\section*{Overlap charge transfer in LiH and the failure of the Cauchy relation}

\subsection*{Model and conventions}

Solid LiH is modelled as rock salt built from Li$^+$ and H$^-$, each with two electrons in one real, normalised 1s orbital $\phi_i$. The nearest-neighbour distance $r_0$ is an assumed 2.0 \AA. Formulas are in Gaussian units, so $e^2$ stands for $e^2/4\pi\varepsilon_0$ in SI units. The ionic charge number is $Z=1$, and $M$ is the Madelung constant referred to $r$:
\begin{equation}
M=12\pi\sum_{m,n=1,3,5,\dots}\operatorname{sech}^2\!\left(\frac{\pi}{2}\sqrt{m^2+n^2}\right),
\end{equation}
which gives $M=$ 1.7476.

The orbital is $\phi=\sqrt{\zeta^3/\pi}\,e^{-\zeta r}$ with $r$ in bohr. For a free two-electron ion of nuclear charge $n$ its energy is $\zeta^2-2n\zeta+\frac58\zeta$ hartree. The minimum lies at $\zeta=n-\frac5{16}$. This gives $\alpha=\frac{11}{16}$ for H$^-$ and $\beta=\frac{43}{16}$ for Li$^+$, and both values are kept in the crystal.

Let $S_{ij}=\langle\phi_i|\phi_j\rangle$ for $i\neq j$ and $S_{ii}=0$. Filling the space spanned by these orbitals with two electrons per orbital gives the electron number density
\begin{equation}
\rho=2\sum_{ij}\phi_i P_{ij}\phi_j,\qquad P=(1+S)^{-1}.
\label{rho}
\end{equation}

For two ions with overlap $s$, the diagonal terms hold $2/(1-s^2)$ electrons each and the cross terms hold $-4s^2/(1-s^2)$. Orthogonalisation therefore takes electrons out of the overlap region and puts them on the ions.

\subsection*{From overlap to point charges}

Each product $\phi_a\phi_c$ of an anion and a cation orbital is replaced by point charges on the two ions, with the same total charge and the same dipole along the bond. If its centroid lies at a fraction $w$ of the way from anion to cation, the cation receives the share $w$. Put $\lambda=2w-1$. Products of two like orbitals are centred midway and are shared equally.

An equal split of every product would give each ion $2[P(1+S)]_{ii}=2$ electrons. The unequal split adds to each anion
\begin{equation}
\Delta=-2\sum_c\lambda_{ac}S_{ac}P_{ac}
\label{delta}
\end{equation}
electrons. In the crystal each cation loses the same number, by neutrality.

The overlaps are analytic. For like orbitals, with $x=\zeta R$,
\begin{equation}
S=e^{-x}\left(1+x+\frac{x^2}{3}\right).
\end{equation}
For unlike orbitals, with $D=\beta^2-\alpha^2$,
\begin{equation}
S_{ac}=\frac{8(\alpha\beta)^{3/2}}{RD^3}\Big[DR\big(\beta e^{-\alpha R}+\alpha e^{-\beta R}\big)-4\alpha\beta\big(e^{-\alpha R}-e^{-\beta R}\big)\Big].
\end{equation}
Let $z$ be the distance along the bond, measured from the anion. Then $2zR=R^2+r_a^2-r_c^2$, so $\lambda$ is the mean of $(r_a^2-r_c^2)/R^2$ over $\phi_a\phi_c$. Differentiating twice with respect to an exponent brings down the square of the matching distance:
\begin{equation}
\lambda=\frac{1}{R^2K}\left(\frac{\partial^2K}{\partial\alpha^2}-\frac{\partial^2K}{\partial\beta^2}\right),\qquad K=\frac{\pi S_{ac}}{(\alpha\beta)^{3/2}}.
\end{equation}
At $r_0$ the Li--H overlap is 0.0787 and $\lambda=$ 0.812. The positive sign places the centroid nearer to the cation.

\subsection*{Energy and elastic constants}

The extra charge $-e\Delta$ on an anion sits at the potential $+MZe/r$, and $+e\Delta$ on a cation sits at $-MZe/r$. To first order in $\Delta$ the electrostatic energy per ion pair is
\begin{equation}
E_{\rm el}=-\frac{Me^2Z(Z+2\Delta)}{r}=-\frac{Me^2Z(Z+12f)}{r},\qquad f=\frac{\Delta}{6}.
\label{energy}
\end{equation}

For the elastic constants, take a stress-free crystal whose remaining energy is a sum of central pair functions. Use Lagrangian strains $\eta_1=\eta_{11}$, $\eta_2=\eta_{22}$ and $\eta_4=2\eta_{23}$. Squared distances are linear in these strains. Hence any central pair sum has equal second derivatives for the index pairs $12$ and $44$. Every rock-salt site is an inversion centre, so homogeneous strain causes no internal displacement.

The transfer energy is $-2Ze^2\Phi\Delta$, with $\Phi=M/r$ in the unstrained crystal. The function $\Phi$ is itself a central sum, and by scaling and cubic symmetry $\Phi_{,1}=\Phi_{,2}=-M/(3r)$, while $\Phi_{,4}=0$. With the volume $2r^3$ per ion pair,
\begin{equation}
c_{12}-c_{44}=-\frac{MZe^2}{r_0^4}\left[\Delta_{,12}-\Delta_{,44}-\frac23\Delta_{,1}\right].
\label{general}
\end{equation}
If $\Delta$ is a sum of central pair functions, its two second derivatives cancel. Since $\Delta_{,1}=\frac r3\,d\Delta/dr=2rf'$, this leaves
\begin{equation}
c_{12}-c_{44}=\frac{16M}{3}\,Z r_0f'(r_0)\,\frac{e^2}{4r_0^4}.
\label{pair}
\end{equation}

\subsection*{Wrong attempt: stopping at $S^2$}

\textbf{This attempt is wrong.} It starts from the small Li--H overlap and expands
\begin{equation}
P\approx1-S+S^2.
\label{bad}
\end{equation}
The charges are then kept to second order. In \eqref{delta} this means $P_{ac}=-S_{ac}$, and the transfer becomes a pair sum:
\begin{equation}
\Delta^{(2)}=2\sum_c\lambda_{ac}S_{ac}^2 .
\end{equation}

Take the central anion of a $3\times3\times3$ cube of ions, with 6 cations at $r$ and 8 at $\sqrt3\,r$. Then
\begin{equation}
f^{(2)}(r)=2\lambda(r)S_{ac}^2(r)+\frac83\lambda(\sqrt3\,r)S_{ac}^2(\sqrt3\,r).
\end{equation}
The attempt obtains $\Delta^{(2)}=$ 0.0625 electrons. Equation \eqref{pair} then yields the wrong answer $c_{12}-c_{44}=$ −17.2 GPa.

\subsection*{The symptom}

Count the electrons. The density \eqref{rho} integrates to $2\operatorname{tr}[P(1+S)]$, which must be $2\times27$ for the cube. The truncated matrix gives instead
\begin{equation}
2\operatorname{tr}\big[(1-S+S^2)(1+S)\big]=2\times27+2\operatorname{tr}S^3 .
\end{equation}
Its value is 64.3 electrons. The truncated density contains electrons that were never put into the crystal.

A second sign is visible without a computer. The anion--anion overlap has dropped out of $\Delta^{(2)}$, although at the distance $\sqrt2\,r_0$ it is 0.233, larger than the Li--H overlap that was kept.

\subsection*{The faulty line}

The fault is \eqref{bad}. A small matrix element does not make a matrix small. On an eigenvector of $S$ with eigenvalue $s$,
\begin{equation}
(1-s+s^2)-\frac1{1+s}=\frac{s^3}{1+s},
\end{equation}
so the relative error of the truncated inverse is $s^3$. The series $1-s+s^2-\cdots$ converges for $|s|<1$. In the cube the largest eigenvalue of $S$ is 1.74, which exceeds 1. Adding further powers of $S$ therefore does not repair the result.

The plot below compares the full inverse with the series stopped at $s^2$ and at $s^3$, as functions of the eigenvalue $s$; the vertical line marks the largest eigenvalue of the cube at $r_0=$ 2.0 \AA. All three curves agree for small $s$, but at the marked eigenvalue both truncations are far from the full inverse, and the one with the extra power is farther off.

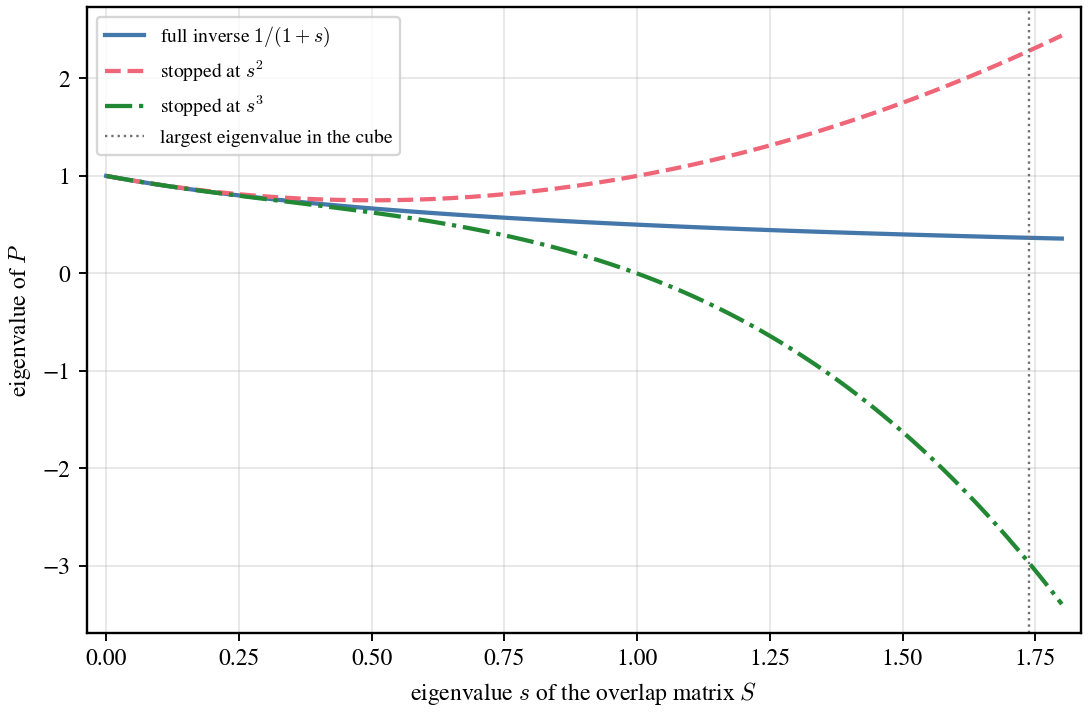

\subsection*{Mended derivation}

Keep \eqref{delta} and invert $1+S$ as a whole. The mended model uses the same cube, with 13 anions and 14 cations, and evaluates $\Delta$ at its central anion. All overlaps within the cube are included.

The first term missing from the attempt shows how the anions enter. The contribution $(S^2)_{ac}$ to $P_{ac}$ contains a path through a second anion $a'$, and it changes the transfer by
\begin{equation}
-2\sum_{c,a'}\lambda_{ac}S_{ac}S_{aa'}S_{a'c}.
\end{equation}
For positive $\lambda$ and positive overlaps this term reduces $\Delta$. It depends on three distances at once, so it is not a pair sum. Its size cannot be judged from the Li--H overlap alone, and the full inverse includes it together with all later terms.

The elastic step has to change as well. Equation \eqref{pair} assumed a pair sum, so the mended calculation returns to \eqref{general}:
\begin{enumerate}
\item Replace each squared distance by its strained value and rebuild $S$ and $\lambda$.
\item Invert $1+S$ and evaluate \eqref{delta} at the central anion.
\item Form $\Delta_{,1}$, $\Delta_{,12}$ and $\Delta_{,44}$ by central differences, here with a strain step of 0.002.
\item Insert the three derivatives into \eqref{general}.
\end{enumerate}
As a check on these steps, putting $\Delta^{(2)}$ through the same differences reproduces \eqref{pair}.

\subsection*{Size of the error}

The transfer energy in the table is $-2MZe^2\Delta/r_0$ per ion pair.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Stopped at $S^2$ (wrong) & Full inverse \\
\hline
$\Delta$ (electrons) & 0.0625 & 0.0411 \\
$f=\Delta/6$ & 0.0104 & 0.00685 \\
Transfer energy (eV) & −1.57 & −1.03 \\
$c_{12}-c_{44}$ (GPa) & −17.2 & −2.23 \\
\hline
\end{tabular}
\end{center}

The truncation overstates the transfer by 52.0 percent of the mended value. The transfer energy carries the same relative error. For $c_{12}-c_{44}$, the truncated value minus the mended value is −15.0 GPa. This error has two sources: the changed slope $\Delta_{,1}$ and the difference $\Delta_{,12}-\Delta_{,44}$, which the pair formula sets to zero. In the mended calculation the second source alone contributes 8.86 GPa.

These numbers belong to the model with its assumed distance, free-ion exponents and 27-ion cube. The compiled constants of LiH, $c_{12}=$ 17 GPa and $c_{44}=$ 46 GPa (Oses 2018), give a difference of −29.0 GPa. That difference contains the whole energy of the crystal, whereas the model treats everything except the transfer energy as pairwise. Agreement with it would therefore not justify stopping at $S^2$. The electron count tests that step directly.

For another ionic crystal described by \eqref{rho}, first find the eigenvalue of $S$ with the largest magnitude. If that magnitude is 1 or more, the power series fails and the matrix must be inverted. If it is below 1, its cube bounds the relative error of $1-S+S^2$ on every eigenvector.